## The nuclear-size shift of $ns$ levels at high $Z$

A nucleus of radius $R$ raises an $ns$ level of a one-electron ion by an amount whose leading term is proportional to $R^{2\gamma}$, where $\gamma=\sqrt{1-(Z\alpha)^2}$. We derive this power and its coefficient twice: by matching the Dirac–Coulomb solution to the nuclear interior, and by following the level with the Hellmann–Feynman theorem as the nucleus grows from a point.

### Model and notation

The electron obeys the Dirac equation in the static field of an infinitely heavy, uniformly charged sphere of charge $Ze$. The mean-square radius of the sphere is $3R^2/5$, so $R=\sqrt{5/3}\,r_{\rm rms}$. We set $\hbar=m=c=1$, with $m$ the electron mass, and include the rest energy in $E$. We write $a=Z\alpha$ and take $0<a<\sqrt3/2$, so that $1/2<\gamma<1$. The quantity sought is the leading term, as $R\to0$ at fixed $a$ and $n$, of the shift $\Delta E=E-E_n$ from the point-nucleus level $E_n$.

With $x=r/R$ the potential energy is

$$V=-\frac aR\,u(x),\qquad u=\begin{cases}(3-x^2)/2,&x\le1,\\ 1/x,&x\ge1.\end{cases}\tag{1}$$

For an $s$ state the large and small radial functions $G/r$ and $F/r$ obey

$$\frac{dG}{dr}=\frac Gr+(1+E-V)F,\qquad \frac{dF}{dr}=-\frac Fr+(1-E+V)G,\tag{2}$$

with the normalisation $\int_0^\infty(G^2+F^2)\,dr=1$.

**Near the nucleus.** For $x\le1$ the regular solution is $G=\sum_k g_kx^{2k+1}$, $F=\sum_k f_kx^{2k+2}$. Coefficients with negative index are zero, $g_0$ is free, and (2) gives

$$\begin{aligned}2k\,g_k&=\left[\tfrac32a+R(1+E)\right]f_{k-1}-\tfrac12a f_{k-2},\\ (2k+3)f_k&=-\left[\tfrac32a-R(1-E)\right]g_k+\tfrac12a\,g_{k-1}.\end{aligned}\tag{3}$$

As $R\to0$ at fixed $x$, the terms $R(1\pm E)$ drop out. Then $(G,F)$ becomes a multiple of the regular solution $(g,f)$ of

$$g'=\frac gx+auf,\qquad f'=-\frac fx-aug,\tag{4}$$

which contains neither $R$ nor $E$. For $x\ge1$ the solutions of (4) are combinations of $x^{\pm\gamma}$. We fix the scale of $(g,f)$ by

$$g=x^\gamma-\xi x^{-\gamma},\qquad af=(\gamma-1)x^\gamma+(\gamma+1)\,\xi x^{-\gamma}.\tag{5}$$

Continuity at $x=1$ gives

$$\xi=\frac{1-\gamma+aw}{1+\gamma+aw},\qquad w=\frac{f(1)}{g(1)},\tag{6}$$

where $w=\sum f_k/\sum g_k$ follows from (3) with $R=0$. The ratio $t=f/g$ starts from zero and obeys $t'=-2t/x-au(1+t^2)$. It cannot cross $t_0=-(1-\gamma)/a$ inside the nucleus, because at that value $t'=a(1/x-u)(1+t_0^2)>0$. The denominator in (6) is therefore at least $2\gamma$.

**In the Coulomb field.** For $0<E<1$ define $\lambda=\sqrt{1-E^2}$, $\rho=2\lambda r$, $\nu=aE/\lambda$ and $N=a/\lambda$, so that $N^2=\nu^2+a^2$ and $E=\nu/N$. The substitution

$$G=\sqrt{1+E}\,(A+B),\qquad F=-\sqrt{1-E}\,(A-B)\tag{7}$$

turns (2), with $V=-a/r$, into

$$\rho\frac{dA}{d\rho}=\left(\nu-\frac\rho2\right)A+(1+N)B,\qquad \rho\frac{dB}{d\rho}=\left(\frac\rho2-\nu\right)B+(1-N)A.$$

These equations are solved by

$$A=\rho^\gamma e^{-\rho/2}y,\qquad B=\rho^\gamma e^{-\rho/2}\,\frac{\rho y'+(\gamma-\nu)y}{1+N},\tag{8}$$

where $y(\rho)$ satisfies Kummer's equation $\rho y''+(2\gamma+1-\rho)y'-(\gamma-\nu)y=0$. The point-nucleus states are its polynomial solutions, for which $G/r\propto r^{\gamma-1}$ at the origin and

$$\nu_n=n-1+\gamma,\qquad N_n=\sqrt{\nu_n^2+a^2},\qquad E_n=\nu_n/N_n.\tag{9}$$

### Route 1: matching at the nuclear surface

At a general energy, the solution that decays at infinity is Tricomi's function, $y=U(\gamma-\nu,2\gamma+1,\rho)$. The identity $\rho U'(s,b,\rho)+sU(s,b,\rho)=s(s-b+1)U(s+1,b,\rho)$, together with $\nu^2-\gamma^2=N^2-1$, gives

$$B=(N-1)\,\rho^\gamma e^{-\rho/2}\,U(\gamma-\nu+1,2\gamma+1,\rho).$$

The eigenvalues are the energies at which $F/G$ is continuous at the surface:

$$\frac{\sum_kf_k}{\sum_kg_k}=-\sqrt{\frac{1-E}{1+E}}\;\frac{A-B}{A+B}\bigg|_{\rho=2\lambda R}.\tag{10}$$

Since $2\gamma$ is not an integer, the connection formula for $U$ splits $A$ into two power series:

$$A=\frac{\Gamma(-2\gamma)}{\Gamma(-\gamma-\nu)}\,\rho^{\gamma}[1+O(\rho)]+\frac{\Gamma(2\gamma)}{\Gamma(\gamma-\nu)}\,\rho^{-\gamma}[1+O(\rho)].$$

By (8), the leading term of each series has $B/A=(\pm\gamma-\nu)/(1+N)$. Hence $G\propto r^\gamma+\eta r^{-\gamma}$ and $aF\propto(\gamma-1)r^\gamma-(\gamma+1)\eta r^{-\gamma}$, each term with a relative correction $O(r)$, where

$$\eta=(2\lambda)^{-2\gamma}\,\frac{\Gamma(2\gamma)\,\Gamma(-\gamma-\nu)}{\Gamma(-2\gamma)\,\Gamma(\gamma-\nu)}\;\frac{1+N-\gamma-\nu}{1+N+\gamma-\nu}.\tag{11}$$

Comparison with (5) reduces the condition (10) to

$$\eta=-\xi R^{2\gamma}\,[1+O(R)].\tag{12}$$

As $R\to0$, $\eta$ must vanish, and the poles of $\Gamma(\gamma-\nu)$ return the levels (9). For small $R$ put $\nu=\nu_n+\delta\nu$. To leading order in $\delta\nu$,

$$\frac1{\Gamma(\gamma-\nu)}=(-1)^n(n-1)!\,\delta\nu,\qquad \frac{\Gamma(-\gamma-\nu)}{\Gamma(-2\gamma)}=(-1)^{n-1}\frac{\Gamma(2\gamma+1)}{\Gamma(2\gamma+n)}.$$

The relation $(1+N-\nu)^2-\gamma^2=2(N+1)(N-\nu)=2a^2(N+1)/(N+\nu)$ turns the last factor of (11), at $\nu=\nu_n$, into

$$\frac{2a^2(N_n+1)}{(N_n+\nu_n)(N_n+2-n)^2}.$$

Finally, $d\nu/dE=N^3/a^2$ gives $\delta\nu=N_n^3\,\Delta E/a^2$. Collecting the factors, we find $\eta=-(N_n/2a)^{2\gamma}\,\Delta E/D_n$, with

$$D_n=\frac{\Gamma(2\gamma+n)\,(N_n+\nu_n)(N_n+2-n)^2}{2\,(n-1)!\;\Gamma(2\gamma)\,\Gamma(2\gamma+1)\,N_n^3(N_n+1)}.\tag{13}$$

Equation (12) now yields

$$\Delta E=\xi D_n\left(\frac{2aR}{N_n}\right)^{2\gamma}[1+O(R)].\tag{14}$$

The linearisation in $\delta\nu$ makes a relative error $O(R^{2\gamma})$, which is contained in $O(R)$ because $2\gamma>1$.

### Route 2: growing the nucleus

Treat $R$ as a parameter of the Hamiltonian. By (1), $\partial V/\partial R=(a/R^2)\,(xu)'$, where $(xu)'$ equals $\tfrac32(1-x^2)$ inside the nucleus and zero outside. The Hellmann–Feynman theorem for the normalised state gives

$$\frac{dE}{dR}=\frac{3a}{2R}\int_0^1(1-x^2)\,(G^2+F^2)\,dx.\tag{15}$$

The integrand is positive, so the level rises with $R$.

We take the normalised state to tend, at fixed $r$, to the point-nucleus state as $R\to0$. That state has $G\to C_nr^\gamma$ at the origin. In the range $R\ll r\ll1$ the term in $\xi$ of (5) has died away and $g\to(r/R)^\gamma$. The amplitude near the nucleus is thus fixed, to leading order, as $(G,F)=C_nR^\gamma(g,f)$. Equation (15) becomes

$$\frac{dE}{dR}=C_n^2\,J\,R^{2\gamma-1},\qquad J=\frac{3a}2\int_0^1(1-x^2)(g^2+f^2)\,dx.$$

The number $J$ does not depend on $R$, and integration from $R=0$ gives

$$\Delta E=\frac{C_n^2J}{2\gamma}\,R^{2\gamma}.\tag{16}$$

To find $C_n$, take the Laguerre polynomial $y=L_{n-1}^{(2\gamma)}(\rho)$ in (8). Then

$$B=-\frac{n-1+2\gamma}{N_n+1}\,\rho^\gamma e^{-\rho/2}L_{n-2}^{(2\gamma)}(\rho),$$

with $B=0$ for $n=1$. By (7), $G^2+F^2=2(A^2+B^2)+4E_nAB$. Put $h=\Gamma(2\gamma+n)/(n-1)!$. Laguerre orthogonality and $N_n^2-1=(n-1)(n-1+2\gamma)$ give

$$\int_0^\infty A^2d\rho=h,\qquad\int_0^\infty B^2d\rho=h\,\frac{N_n-1}{N_n+1},\qquad\int_0^\infty AB\,d\rho=0.$$

With $dr=N_n\,d\rho/2a$, the squared norm is $2N_n^2h/[a(N_n+1)]$. Since $L_{n-1}^{(2\gamma)}(0)=h/\Gamma(2\gamma+1)$, the unnormalised function starts as

$$G\to\sqrt{\frac{N_n+\nu_n}{N_n}}\;\frac{N_n+2-n}{N_n+1}\;\frac{h}{\Gamma(2\gamma+1)}\left(\frac{2ar}{N_n}\right)^\gamma.$$

Squaring the coefficient of $r^\gamma$ and dividing by the squared norm, we obtain

$$C_n^2=\frac{a\,h\,(N_n+\nu_n)(N_n+2-n)^2}{2N_n^3(N_n+1)\,\Gamma(2\gamma+1)^2}\left(\frac{2a}{N_n}\right)^{2\gamma}=\frac{aD_n}{2\gamma}\left(\frac{2a}{N_n}\right)^{2\gamma}.\tag{17}$$

The integral $J$ can be done in closed form. Equations (4) imply $(g^2+f^2)'=2(g^2-f^2)/x$ and $(gf)'=au(f^2-g^2)$, so that

$$\frac{d}{dx}\left[axu\,(g^2+f^2)+2gf\right]=a\,(xu)'\,(g^2+f^2).$$

The bracket vanishes at $x=0$. At $x=1$ we insert (5); the terms independent of $\xi$ and those in $\xi^2$ cancel because $a^2+\gamma^2=1$. The cross term leaves

$$J=\frac{4\gamma^2\xi}{a}.\tag{18}$$

Substituting (17) and (18) into (16) gives $\Delta E=\xi D_n(2aR/N_n)^{2\gamma}$, the leading term of (14).

### The power law and its nonrelativistic limit

In ordinary units the common result is

$$\boxed{\;\Delta E_{ns}=\frac{(Z\alpha)^2}{10\,n}\left(\frac{2Z\alpha\,R\,mc}{n\hbar}\right)^{2\gamma}mc^2\;\Phi_n(Z\alpha)\;}\tag{19}$$

with

$$\Phi_n=\frac{10\,n\,\xi}{a^2}\left(\frac n{N_n}\right)^{2\gamma}D_n,\qquad \Phi_1=\frac{10\,(1+\gamma)\,\xi}{a^2\,\Gamma(2\gamma)}.$$

The factor $\Phi_n$ is independent of $R$. The values below, computed from (3), (6) and (13), lie between 1 and 2 from hydrogen to bismuth.

| $Z$ | 1 | 20 | 40 | 60 | 79 | 83 |
|---|---|---|---|---|---|---|
| $\Phi_1$ | 1.000 | 1.031 | 1.132 | 1.324 | 1.632 | 1.719 |
| $\Phi_2$ | 1.000 | 1.035 | 1.150 | 1.369 | 1.720 | 1.818 |

For $a\to0$, the recursion (3) with $R=0$ gives $f_0/g_0=-a/2$ and $f_1/g_0\to a/10$, so $w\to-2a/5$. With $1-\gamma\to a^2/2$, equation (6) gives $\xi\to a^2/20$. Also $N_n\to n$ and $D_n\to2/n$. Hence $\Phi_n\to1$, and (19) becomes the $R^2$ law

$$\Delta E_{ns}=\frac{2(Z\alpha)^4}{5n^3}\left(\frac{Rmc}{\hbar}\right)^2mc^2=\frac{2(Z\alpha)^4}{3n^3}\left(\frac{r_{\rm rms}\,mc}{\hbar}\right)^2mc^2.\tag{20}$$

This equals the first-order Schrödinger shift $|\psi(0)|^2\int(V+a/r)\,d^3r$ with $|\psi(0)|^2=a^3/\pi n^3$.

### The size entry in the $1s$ Lamb shift of Au$^{78+}$

Define the $1s$ Lamb shift as the displacement of the level from the point-nucleus Dirac value $\gamma mc^2$. Then $\Delta E_{1s}$ is the nuclear-size entry of its budget. For $Z$ = 79 we have $a$ = 0.5765, $2\gamma$ = 1.634, $\xi$ = 0.02680 and a point-nucleus binding energy of 93.46 keV.

We model the nucleus as a uniform sphere with an assumed $r_{\rm rms}$ of 5.4 fm, so that $R$ = 6.97 fm, or 0.0181 in units of $\hbar/mc$. The shifts below are those of this model.

| Evaluation | $\Delta E_{1s}$ (eV) |
|---|---|
| $R^2$ law (20) | 7.36 |
| Power law (19) with $\Phi_1$ replaced by 1 | 30.3 |
| Route 1, leading term of (14) | 49.5 |
| Route 2, equation (16) with $J$ by quadrature | 49.5 |
| Numerical root of (10), with $R(1\pm E)$ kept in (3) | 48.7 |

The power law (19) exceeds the $R^2$ law by a factor of 6.73. This factor is the product of $(2aR)^{2\gamma-2}$ = 4.12 and $\Phi_1$ = 1.63. The leading term lies 1.7 percent above the root of (10), which measures the remainder in (14) for this model.

On logarithmic axes the power law (19) is a straight line of slope $2\gamma$ = 1.634 that nearly coincides with the numerical root of (10), while the $R^2$ law, of slope 2, falls short by a factor that grows as the nucleus shrinks. The curves show $\Delta E_{1s}$ against $r_{\rm rms}$ at fixed $Z$ = 79, with the assumed radius of 5.4 fm marked. Replacing $\Phi_1$ by 1 keeps the slope but lowers the line by a factor of 1.63.

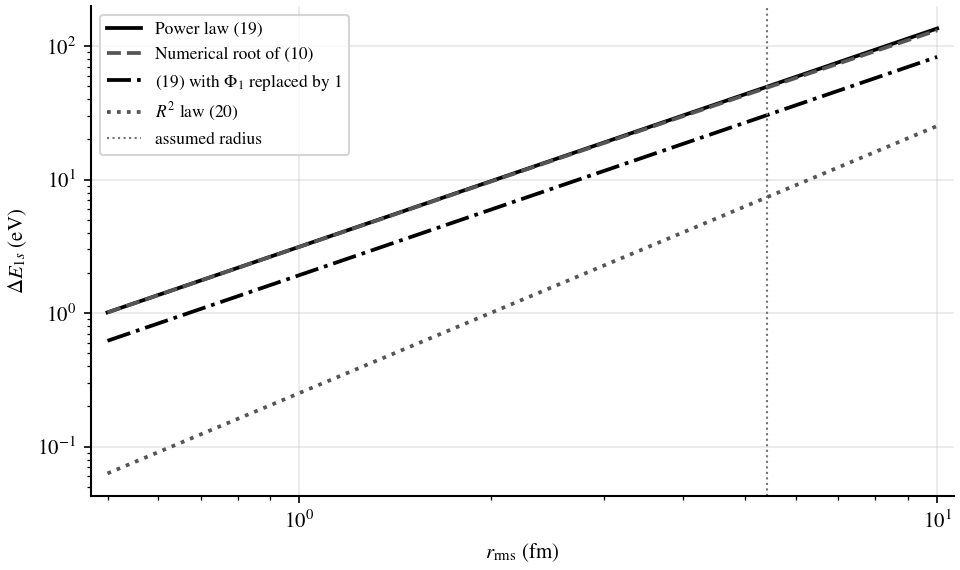

By (19), a change of radius changes the entry by $\delta(\Delta E)=2\gamma\,\Delta E\;\delta r_{\rm rms}/r_{\rm rms}$ to first order. An assumed radius uncertainty of 0.01 fm thus contributes 0.15 eV to the uncertainty of the budget.

### What each route assumes

**Both routes** use the one-electron Dirac equation without radiative or recoil terms, the potential (1), the range $0<Z\alpha<\sqrt3/2$, and the limit $R\to0$ at fixed $Z\alpha$ and $n$. They share the solution of (4), through which the interior potential enters the coefficient. The exponent $2\gamma$ comes from the Coulomb field outside.

**Route 1** assumes decay at infinity and continuity of $F/G$ at the surface. It needs a non-integer $2\gamma$ for the connection formula and $|\delta\nu|\ll1$ for the expansion about the pole. It uses no normalisation integral. It gives the order of the remainder and the condition (10), which holds at finite $R$.

**Route 2** assumes that the level is differentiable in $R$, and that the level and its normalised state tend to the point-nucleus ones as $R\to0$. It uses the normalised point-nucleus states and the density inside the nucleus, and needs neither the Coulomb solution at a shifted energy nor the connection formula. It gives the sign of the shift at any $R$ through (15), and the leading term without an estimate of the remainder.